\section{Fast relaxation and a weak perturbation}

A stabilised cat qubit stores information in two states of an oscillator that a strong, deliberately applied dissipation leaves undamped. A weak drive and a weak loss of photons then move the stored state slowly. Liouvillian perturbation theory gives the equation of this slow motion directly. We derive the general formulas first and then check each of them against a four-level model that can be solved by hand.

The state of an open system is a density matrix $\rho$, which is Hermitian and has non-negative eigenvalues and unit trace. Its diagonal elements are probabilities, and its off-diagonal elements are called coherences. We set $\hbar=1$, so that a Hamiltonian $H$ is an angular frequency, and we take a state space of finite dimension. The state obeys a time-independent Lindblad equation,
\begin{equation}
\begin{aligned}
\dot\rho&=\mathcal L\rho=-i[H,\rho]+\sum_k\gamma_k\,\mathcal D[F_k]\rho,\\
\mathcal D[F]\rho&=F\rho F^\dagger-\tfrac12\{F^\dagger F,\rho\}.
\end{aligned}
\label{eq:lindblad}
\end{equation}
Here $[A,B]=AB-BA$ and $\{A,B\}=AB+BA$. Each jump operator $F_k$ describes one dissipative process, with rate $\gamma_k\ge0$.

The linear map $\mathcal L$ is the Liouvillian. Listing the elements of $\rho$ as a column vector turns it into an ordinary matrix. An eigenvalue $\lambda$ belongs to a mode that varies as $e^{\lambda t}$ and decays at the rate $-\mathrm{Re}\,\lambda$. The modes with $\lambda=0$ form the kernel, which contains the steady states.

We split the Liouvillian into a strong part and a weak part,
\begin{equation}
\mathcal L=\mathcal L_0+\epsilon\mathcal L_1 ,
\end{equation}
both of the form \eqref{eq:lindblad}. The parameter $\epsilon$ counts orders and is set to one in the results. Our premise about $\mathcal L_0$ is that each of its nonzero eigenvalues has a negative real part.

\section{The general formulas}

\subsection{The projector and the Drazin inverse}

The evolution $e^{\mathcal L_0t}$ maps density matrices to density matrices, so it stays bounded. This excludes terms that grow as a power of $t$ at the eigenvalue zero. All other modes decay, and therefore the limit
\begin{equation}
\mathcal P=\lim_{t\to\infty}e^{\mathcal L_0t},\qquad \mathcal Q=1-\mathcal P
\end{equation}
exists. The projector $\mathcal P$ sends a state to the place where the strong dissipation finally leaves it, and $\mathcal Q$ extracts the part that dies away. They satisfy $\mathcal L_0\mathcal P=\mathcal P\mathcal L_0=0$.

Because it has a kernel, $\mathcal L_0$ has no ordinary inverse. It can be inverted on the decaying part by the Drazin inverse,
\begin{equation}
\mathcal L_0^D=-\int_0^\infty e^{\mathcal L_0t}\,\mathcal Q\,dt .
\label{eq:drazin}
\end{equation}
Multiplying by $\mathcal L_0$ makes the integrand a time derivative. Since $e^{\mathcal L_0t}\mathcal Q$ equals $\mathcal Q$ at the lower limit and vanishes at the upper one,
\begin{equation}
\mathcal L_0\mathcal L_0^D=\mathcal L_0^D\mathcal L_0=\mathcal Q,\qquad
\mathcal P\mathcal L_0^D=\mathcal L_0^D\mathcal P=0 .
\end{equation}
Thus $\mathcal L_0^D$ multiplies a decaying mode by $1/\lambda$ and a mode of the kernel by zero.

\subsection{A unique steady state}

Suppose that the kernel is spanned by one state $\rho_0$. The evolution conserves the trace, so $\mathcal PY=\rho_0\,\mathrm{Tr}\,Y$ for any matrix $Y$. Write the perturbed steady state as $\rho_0+\epsilon\rho_1+\dots$, where normalisation requires $\mathrm{Tr}\,\rho_1=0$, that is, $\mathcal Q\rho_1=\rho_1$. The first order of $\mathcal L\rho=0$ reads $\mathcal L_0\rho_1=-\mathcal L_1\rho_0$. Applying $\mathcal L_0^D$ gives
\begin{equation}
\rho_1=-\mathcal L_0^D\mathcal L_1\rho_0 .
\label{eq:rho1}
\end{equation}

\subsection{A simple eigenvalue}

Let $\lambda_0$ be a simple, that is, non-repeated, eigenvalue of $\mathcal L_0$. Its right eigenmatrix $r$ obeys $\mathcal L_0r=\lambda_0r$. Its left eigenmatrix $l$ obeys $\mathrm{Tr}(l^\dagger\mathcal L_0Y)=\lambda_0\mathrm{Tr}(l^\dagger Y)$ for every $Y$. With the perturbed eigenvalue $\lambda_0+\epsilon\,\delta\lambda$ and eigenmatrix $r+\epsilon r_1$, the first order of the eigenvalue equation is
\begin{equation}
\mathcal L_0r_1+\mathcal L_1r=\lambda_0r_1+\delta\lambda\,r .
\end{equation}
Multiply by $l^\dagger$ and take the trace. The terms with $r_1$ cancel, leaving
\begin{equation}
\delta\lambda=\mathrm{Tr}(l^\dagger\mathcal L_1r)
\quad\text{for}\quad \mathrm{Tr}(l^\dagger r)=1 .
\label{eq:shift}
\end{equation}

\subsection{A degenerate kernel}

Now let the kernel have several dimensions. By analytic perturbation theory for matrices, at sufficiently small $\epsilon$ the eigenvalues that start from zero stay separated from the rest, and their invariant subspace is a power series in $\epsilon$. We call it the slow subspace. A state in it is fixed by its projection $m=\mathcal P\rho$, so we write $\rho=(1+\mathcal W)m$, with $\mathcal W=\mathcal Q\mathcal W\mathcal P$ of order $\epsilon$. Projecting the equation of motion with $\mathcal P$ and with $\mathcal Q$ gives
\begin{equation}
\begin{aligned}
\dot m&=\epsilon\,\mathcal P\mathcal L_1(1+\mathcal W)m,\\
\mathcal W\dot m&=\mathcal L_0\mathcal Wm+\epsilon\,\mathcal Q\mathcal L_1(1+\mathcal W)m .
\end{aligned}
\end{equation}
The first line shows that $\dot m$ is of order $\epsilon$, so the left side of the second line is of order $\epsilon^2$. At first order the second line is therefore solved by $\mathcal W=-\epsilon\mathcal L_0^D\mathcal Q\mathcal L_1\mathcal P$. Inserting this into the first line yields $\dot m=\mathcal L_{\mathrm{eff}}m$, where, up to terms of third order,
\begin{equation}
\mathcal L_{\mathrm{eff}}=\mathcal P\mathcal L_1\mathcal P
-\mathcal P\mathcal L_1\mathcal Q\,\mathcal L_0^D\,\mathcal Q\mathcal L_1\mathcal P .
\label{eq:leff}
\end{equation}
This is the Zeno effective generator. Its first term is the perturbation confined to the kernel. Its second term, read from right to left, takes the state out of the kernel, weights each decaying mode by $-1/\lambda$, and brings the result back.

If $\mathcal L_0$ is proportional to a rate $\gamma$ and $\mathcal L_1$ to a coupling $J$, the first term scales as $J$ and the second as $J^2/\gamma$. Stronger dissipation thus makes the second-order motion slower, which is called the Zeno effect.

\section{A cat qubit with four levels}

Consider one oscillator mode with photon annihilation operator $a$, in the frame that rotates at the oscillator frequency. The strong and weak parts are
\begin{equation}
\begin{aligned}
\mathcal L_0\rho&=\kappa_2\,\mathcal D[a^2-\alpha^2]\rho,\\
\mathcal L_1\rho&=-iJ[a+a^\dagger,\rho]+\kappa\,\mathcal D[a]\rho .
\end{aligned}
\label{eq:cat}
\end{equation}
Here $\kappa_2$ is the rate of the two-photon stabilisation and $\alpha>0$ is the amplitude that it maintains. The resonant single-photon drive has the real amplitude $J\ge0$, and $\kappa$ is the single-photon loss rate. Both $J$ and $\kappa$ count as first order.

The coherent states $|\pm\alpha\rangle$ are the eigenstates of $a$ with eigenvalues $\pm\alpha$. The operator $a^2-\alpha^2$ annihilates both, so $\mathcal L_0$ leaves any superposition of them unchanged. We call their neighbourhoods the two wells and label them by $z=\pm1$.

To describe excitations in a well, take the photon-number states $|n\rangle$, the displacement $U=e^{\alpha(a^\dagger-a)}$ and the parity $\Pi=e^{i\pi a^\dagger a}$. Define $|+,n\rangle=U|n\rangle$ and $|-,n\rangle=\Pi U|n\rangle$, so that $|\pm,0\rangle=|\pm\alpha\rangle$. From $aU=U(a+\alpha)$ and $a\Pi=-\Pi a$ it follows that
\begin{equation}
a|z,n\rangle=z\left(\alpha|z,n\rangle+\sqrt n\,|z,n-1\rangle\right).
\end{equation}

Two premises define the model. First, we keep the levels $n=0$ and $n=1$ in each well. Second, we set to zero the overlaps between states of opposite wells, each of which is a polynomial in $\alpha$ times $e^{-2\alpha^2}$. The four states are then orthonormal, $a$ is a $4\times4$ matrix, and $a^\dagger$ is its adjoint. Keeping a single well would leave no qubit, and keeping $n=0$ alone would make $\mathcal L_0$ vanish. All results from here on belong to this four-level model.

Let $Z$ be the operator with eigenvalue $z$, and let $b=|0\rangle\langle1|$ lower the level $n$. Since $Z^2=1$ and $b^2=0$,
\begin{equation}
a=Z(\alpha+b),\qquad a^2-\alpha^2=2\alpha b ,
\end{equation}
and the stabilisation becomes plain relaxation inside each well:
\begin{equation}
\mathcal L_0=\gamma\,\mathcal D[b],\qquad \gamma=4\alpha^2\kappa_2 .
\end{equation}

The operator $Z$ commutes with the Hamiltonian and with both jump operators. The density matrix therefore splits into four $2\times2$ blocks $\rho_{zz'}=\langle z|\rho|z'\rangle$ that evolve independently. For any block $X$, with elements $X_{nn'}$, we use the coordinates
\begin{equation}
\begin{aligned}
u&=X_{00}+X_{11}, & s&=X_{01}+X_{10},\\
p&=X_{11}, & d&=X_{01}-X_{10}.
\end{aligned}
\end{equation}
The relaxation conserves the trace $u$, empties the upper level at the rate $\gamma$ and damps $s$ and $d$ at the rate $\gamma/2$. In the order $(u,s,p,d)$, the integral \eqref{eq:drazin} then gives
\begin{equation}
\begin{aligned}
\mathcal L_0&=\mathrm{diag}\left(0,-\tfrac\gamma2,-\gamma,-\tfrac\gamma2\right),\\
\mathcal L_0^D&=\mathrm{diag}\left(0,-\tfrac2\gamma,-\tfrac1\gamma,-\tfrac2\gamma\right).
\end{aligned}
\label{eq:diag}
\end{equation}
The projector is $\mathcal PX=u\,|0\rangle\langle0|$: it moves the population of the upper level into the lower one. Each block contributes one dimension to the kernel, which has four in all. The four traces $\mathrm{Tr}\,\rho_{zz'}$ are the elements of the density matrix of the qubit.

For the numerical examples we assume the model parameters $\alpha=2$, $\kappa_2=10\,\mu\mathrm{s}^{-1}$, $\kappa=0.01\,\mu\mathrm{s}^{-1}$ and $J=2\,\mu\mathrm{s}^{-1}$. They give $\gamma=160\,\mu\mathrm{s}^{-1}$. Frequencies are angular frequencies throughout.

\section{One well: the steady state}

Within the block $R=\rho_{++}$, normalised to unit trace, $\mathcal L_0$ has the unique steady state $\rho_0=|0\rangle\langle0|$. This block therefore tests Eq.~\eqref{eq:rho1}. Expanding the loss term gives
\begin{equation}
\mathcal D[\alpha+b]R=\mathcal D[b]R+\tfrac\alpha2[b-b^\dagger,R],
\end{equation}
so the loss both adds to the relaxation and acts as a second drive. With the abbreviations
\begin{equation}
\Gamma=\gamma+\kappa,\qquad h=iJ+\tfrac12\alpha\kappa ,
\end{equation}
the block obeys $\dot R=\Gamma\mathcal D[b]R+[h^*b-hb^\dagger,R]$. In elements,
\begin{equation}
\begin{aligned}
\dot R_{10}&=-h(1-2R_{11})-\tfrac12\Gamma R_{10},\\
\dot R_{11}&=-hR_{10}^*-h^*R_{10}-\Gamma R_{11}.
\end{aligned}
\end{equation}
Set both derivatives to zero, solve the first equation for $R_{10}$ and insert it into the second. The steady state is
\begin{equation}
R_{10}=-\frac{2h\Gamma}{\Gamma^2+8|h|^2},\qquad
R_{11}=\frac{4|h|^2}{\Gamma^2+8|h|^2}.
\label{eq:steady}
\end{equation}

For the general formula we need $\mathcal L_1\rho_0=-h|1\rangle\langle0|-h^*|0\rangle\langle1|$. This matrix has $u=p=0$, so by Eq.~\eqref{eq:diag} the Drazin inverse multiplies it by $-2/\gamma$. Hence
\begin{equation}
\rho_1=-\frac2\gamma\left(h|1\rangle\langle0|+h^*|0\rangle\langle1|\right),
\end{equation}
which is the first-order term of Eq.~\eqref{eq:steady}. To this order the mean amplitude in the well is $\langle a\rangle=\alpha+R_{10}=\alpha-\alpha\kappa/\gamma-2iJ/\gamma$. The loss pulls it toward the origin, and the drive displaces it along the imaginary axis.

With the assumed parameters, Eq.~\eqref{eq:steady} gives $|R_{10}|=0.02497$, against $0.02500$ from first order. The population of the upper level, which begins at second order, is $0.0624$ percent.

\section{Between the wells: the qubit coherence}

The block $X=\rho_{+-}$ carries the coherence of the qubit. In it $Z$ acts as $+1$ from the left and as $-1$ from the right. This turns the commutator of the drive into an anticommutator and reverses the sign of the term $a\rho a^\dagger$. With $c=\alpha+b$,
\begin{equation}
\dot X=\gamma\mathcal D[b]X-iJ\{c+c^\dagger,X\}
-\kappa\left(cXc^\dagger+\tfrac12\{c^\dagger c,X\}\right).
\end{equation}
The terms of the perturbation that contain neither $b$ nor $b^\dagger$ multiply $X$ by
\begin{equation}
\lambda_1=-4i\alpha J-2\alpha^2\kappa .
\end{equation}
Multiplying out the remaining $2\times2$ products shows that $d$ decouples, with $\dot d=(\lambda_1-\Gamma/2)d$. The other three coordinates obey
\begin{equation}
\frac{d}{dt}\begin{pmatrix}u\\ s\\ p\end{pmatrix}
=\left[\lambda_1-
\begin{pmatrix}
0&2h+\alpha\kappa&2\kappa\\
2h&\Gamma/2&2\alpha\kappa\\
0&h&\Gamma
\end{pmatrix}\right]
\begin{pmatrix}u\\ s\\ p\end{pmatrix}.
\label{eq:block}
\end{equation}
Write the eigenvalues as $\lambda=\lambda_1+\mu$. Expanding the determinant gives a cubic equation for $\mu$:
\begin{equation}
\mu\left(\mu+\tfrac\Gamma2\right)(\mu+\Gamma)-2\alpha\kappa h\mu
-2h(2h+\alpha\kappa)(\mu+\Gamma)+4\kappa h^2=0 .
\label{eq:cubic}
\end{equation}

\subsection{First-order shifts}

Within this block the eigenvalues $0$ and $-\gamma$ of $\mathcal L_0$ are simple, so Eq.~\eqref{eq:shift} applies to both. The matrix of $\mathcal L_1$ is that of Eq.~\eqref{eq:block} with $\Gamma$ replaced by $\kappa$.

For the eigenvalue zero, $r=|0\rangle\langle0|$ and $l$ is the unit matrix. The formula picks out the element from $u$ to $u$, which is $\delta\lambda=\lambda_1$. For the eigenvalue $-\gamma$, the eigenmatrices are $r=|1\rangle\langle1|-|0\rangle\langle0|$ and $l=|1\rangle\langle1|$. The formula now picks out the element from $p$ to $p$, which is $\delta\lambda=\lambda_1-\kappa$. In both cases the left and right eigenmatrices differ.

The cubic confirms these shifts. All its terms after the first are of second or higher order in $J$ and $\kappa$. To first order its roots are therefore $0$, $-\Gamma/2$ and $-\Gamma$, and the first and last of these give $\lambda=\lambda_1$ and $\lambda=-\gamma+\lambda_1-\kappa$.

\subsection{The Zeno generator}

The first term of Eq.~\eqref{eq:leff} is $\lambda_1$. For the second term, follow the path out of the kernel and back. The perturbation takes $u$ to $s$ with the coefficient $-2h$ and has no element from $u$ to $p$ or $d$. The Drazin inverse multiplies $s$ by $-2/\gamma$. The perturbation then returns $s$ to $u$ with the coefficient $-(2h+\alpha\kappa)$. Including the minus sign in Eq.~\eqref{eq:leff}, the second-order term is
\begin{equation}
\lambda_2=\frac{4h(2h+\alpha\kappa)}{\gamma}
=\frac{-8J^2+12i\alpha\kappa J+4\alpha^2\kappa^2}{\gamma}.
\label{eq:second}
\end{equation}
In the cubic, the root near zero is of second order. Collecting the terms of that order gives $\gamma^2\mu/2-2\gamma h(2h+\alpha\kappa)=0$, so $\mu=\lambda_2$. The model and the general formula agree term by term.

The block $\rho_{-+}$ is the adjoint of $\rho_{+-}$. The blocks $\rho_{++}$ and $\rho_{--}$ keep their traces, so $\mathcal L_{\mathrm{eff}}$ vanishes on them, and the model has no transitions between the wells. The four blocks combine into one equation for the qubit,
\begin{equation}
\mathcal L_{\mathrm{eff}}m=-i\frac\Omega2[Z,m]+\frac{\gamma_\varphi}{2}\mathcal D[Z]m ,
\label{eq:qubit}
\end{equation}
where $\lambda_1+\lambda_2=-\gamma_\varphi-i\Omega$ defines
\begin{equation}
\begin{aligned}
\Omega&=4\alpha J\left(1-\frac{3\kappa}{\gamma}\right),\\
\gamma_\varphi&=2\alpha^2\kappa\left(1-\frac{2\kappa}{\gamma}\right)+\frac{8J^2}{\gamma}.
\end{aligned}
\label{eq:rates}
\end{equation}
The drive rotates the qubit about its $Z$ axis at the frequency $\Omega$, and the coherence decays at the rate $\gamma_\varphi$. The loss causes decay already at first order. The drive does so at second order, through the Zeno rate $8J^2/\gamma=2J^2/(\alpha^2\kappa_2)$.

For the assumed parameters, the two orders compare with the slow root of the cubic as follows.

\begin{center}
\begin{tabular}{lcc}
\hline
 & $-\mathrm{Re}\,\lambda$ ($\mu\mathrm{s}^{-1}$) & $-\mathrm{Im}\,\lambda$ ($\mu\mathrm{s}^{-1}$)\\
\hline
First order & $0.0800$ & $16.0000$\\
Through second order & $0.2800$ & $15.9970$\\
Root of Eq.~\eqref{eq:cubic} & $0.2805$ & $15.9970$\\
\hline
\end{tabular}
\end{center}

First order misses more than half of the decay rate. The Zeno generator reproduces it to within one percent.

\section{The drive alone: a closed form at any strength}

For $\kappa=0$ we have $h=iJ$, and $p$ drops out of the equations for $u$ and $s$. Start in the kernel, with $s(0)=0$, and write $u(t)=u(0)\,e^{-4i\alpha Jt}\,v(t)$. Eliminating $s$ from Eq.~\eqref{eq:block} gives
\begin{equation}
\ddot v+\tfrac12\gamma\dot v+4J^2v=0,\qquad v(0)=1,\quad \dot v(0)=0 .
\end{equation}
For $J\ne\gamma/8$ the solution is
\begin{equation}
\begin{aligned}
v(t)&=\frac{1+w}{2w}\,e^{\mu_+t}-\frac{1-w}{2w}\,e^{\mu_-t},\\
\mu_\pm&=-\frac\gamma4(1\mp w),\qquad w=\sqrt{1-\frac{64J^2}{\gamma^2}} .
\end{aligned}
\label{eq:closed}
\end{equation}
Expanding the square root gives the rate and the weight of the slow mode:
\begin{equation}
\begin{aligned}
-\mu_+&=\frac{8J^2}{\gamma}+\frac{128J^4}{\gamma^3}+\dots,\\
\frac{1+w}{2w}&=1+\frac{16J^2}{\gamma^2}+\dots
\end{aligned}
\label{eq:series}
\end{equation}
The leading rate is that of Eq.~\eqref{eq:rates}. The weight differs from one because the coherence starts with zero slope: $s$ has to build up before it can reduce $u$. Equation~\eqref{eq:leff} describes the motion within the slow subspace and does not contain this initial transient.

Both series converge for $J<\gamma/8$. At $J=\gamma/8$ the roots $\mu_+$ and $\mu_-$ merge. Beyond that point both have the real part $-\gamma/4$, and there is no separate slow mode. For the assumed $\gamma$ the limit is $J=20\,\mu\mathrm{s}^{-1}$. The table follows the approach to it, with $J$ and the rates in $\mu\mathrm{s}^{-1}$.

\begin{center}
\begin{tabular}{cccc}
\hline
$J$ & Zeno rate $8J^2/\gamma$ & Rate $-\mu_+$ & Weight $(1+w)/2w$\\
\hline
$2$ & $0.2000$ & $0.2005$ & $1.003$\\
$8$ & $3.200$ & $3.339$ & $1.046$\\
$16$ & $12.80$ & $16.00$ & $1.333$\\
$19$ & $18.05$ & $27.51$ & $2.101$\\
\hline
\end{tabular}
\end{center}

The ratio of $-\mu_+$ to the Zeno rate is $2/(1+w)$. It rises from one at weak drive to two at the merging point.

The plot below shows the rates $-\mu_\pm$ and the Zeno rate against the drive, for $\kappa=0$ and $\gamma=160\,\mu\mathrm{s}^{-1}$, up to the merging point $J=20\,\mu\mathrm{s}^{-1}$. The Zeno rate follows the slow mode closely as long as the other mode decays much faster. As the drive grows, the two modes approach each other and meet at the rate $\gamma/4$, while the Zeno rate reaches only $\gamma/8$.

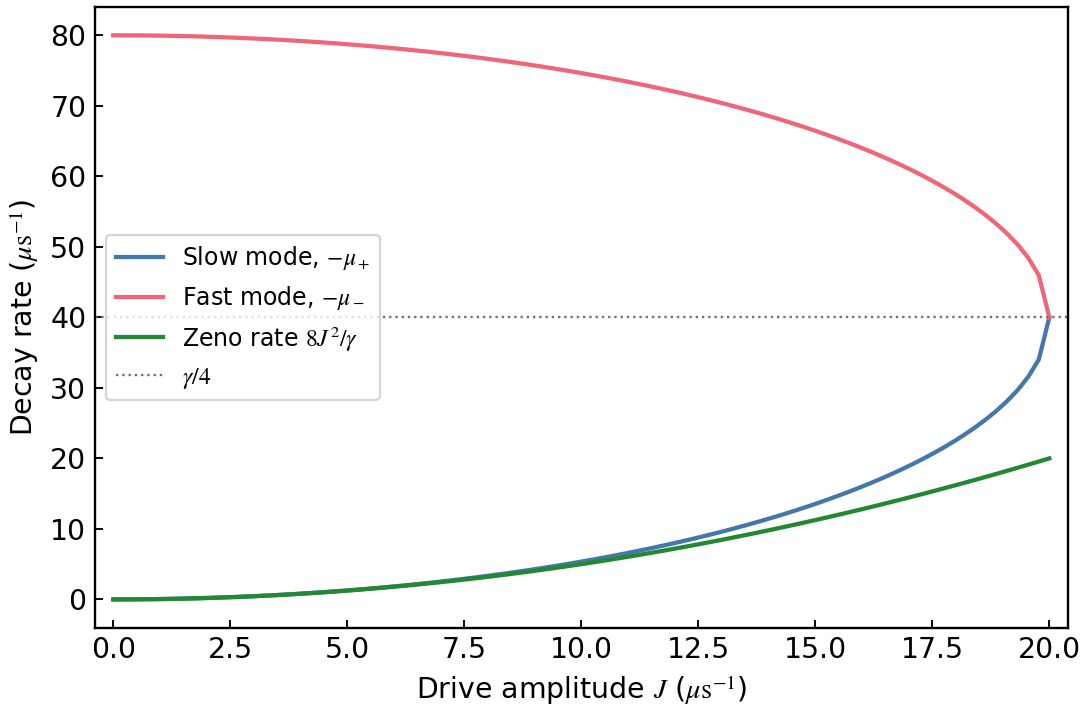

\section{Choosing the drive for a gate}

Restore the loss and prepare the even cat state $(|+,0\rangle+|-,0\rangle)/\sqrt2$, for which $u(0)=1/2$. A rotation by $\pi$ takes the time $T=\pi/\Omega$ and should produce the odd cat state, which has the opposite relative sign. We define the gate error as the probability that the projected state $\mathcal P\rho(T)$ is still found even:
\begin{equation}
E=\tfrac12+\mathrm{Re}\,u(T).
\end{equation}
The effective equation \eqref{eq:qubit} gives $E=(1-e^{-\gamma_\varphi T})/2$, so the best drive minimises $\gamma_\varphi T=\pi\gamma_\varphi/\Omega$.

Take $\gamma>3\kappa$, so that $\Omega$ and both terms of $\gamma_\varphi$ are positive. The loss contributes a term proportional to $1/J$ to $\gamma_\varphi T$, because a weak drive takes longer. The Zeno rate contributes a term proportional to $J$. The sum is least when the two terms are equal, which happens at
\begin{equation}
J_*=\frac\alpha2\sqrt{\kappa(\gamma-2\kappa)},\qquad
\gamma_\varphi T=\frac{2\pi\sqrt{\kappa(\gamma-2\kappa)}}{\gamma-3\kappa}.
\end{equation}
To leading order in $\kappa/\gamma$ the minimum is $\gamma_\varphi T=(\pi/\alpha)\sqrt{\kappa/\kappa_2}$. Halving it at fixed $\alpha$ requires four times the ratio $\kappa_2/\kappa$.

The assumed parameters give $J_*=1.26\,\mu\mathrm{s}^{-1}$ and $T=311\,\mathrm{ns}$. The effective equation predicts an error of $2.423$ percent, while the matrix exponential of Eq.~\eqref{eq:block} gives $2.377$ percent for the same drive and duration. Multiplying the effective coherence by the slow-mode weight $1+16J_*^2/\gamma^2$ from Eq.~\eqref{eq:series} changes the prediction to $2.376$ percent. The initial transient thus accounts for more than nine tenths of the difference between the Zeno generator and the full four-level model.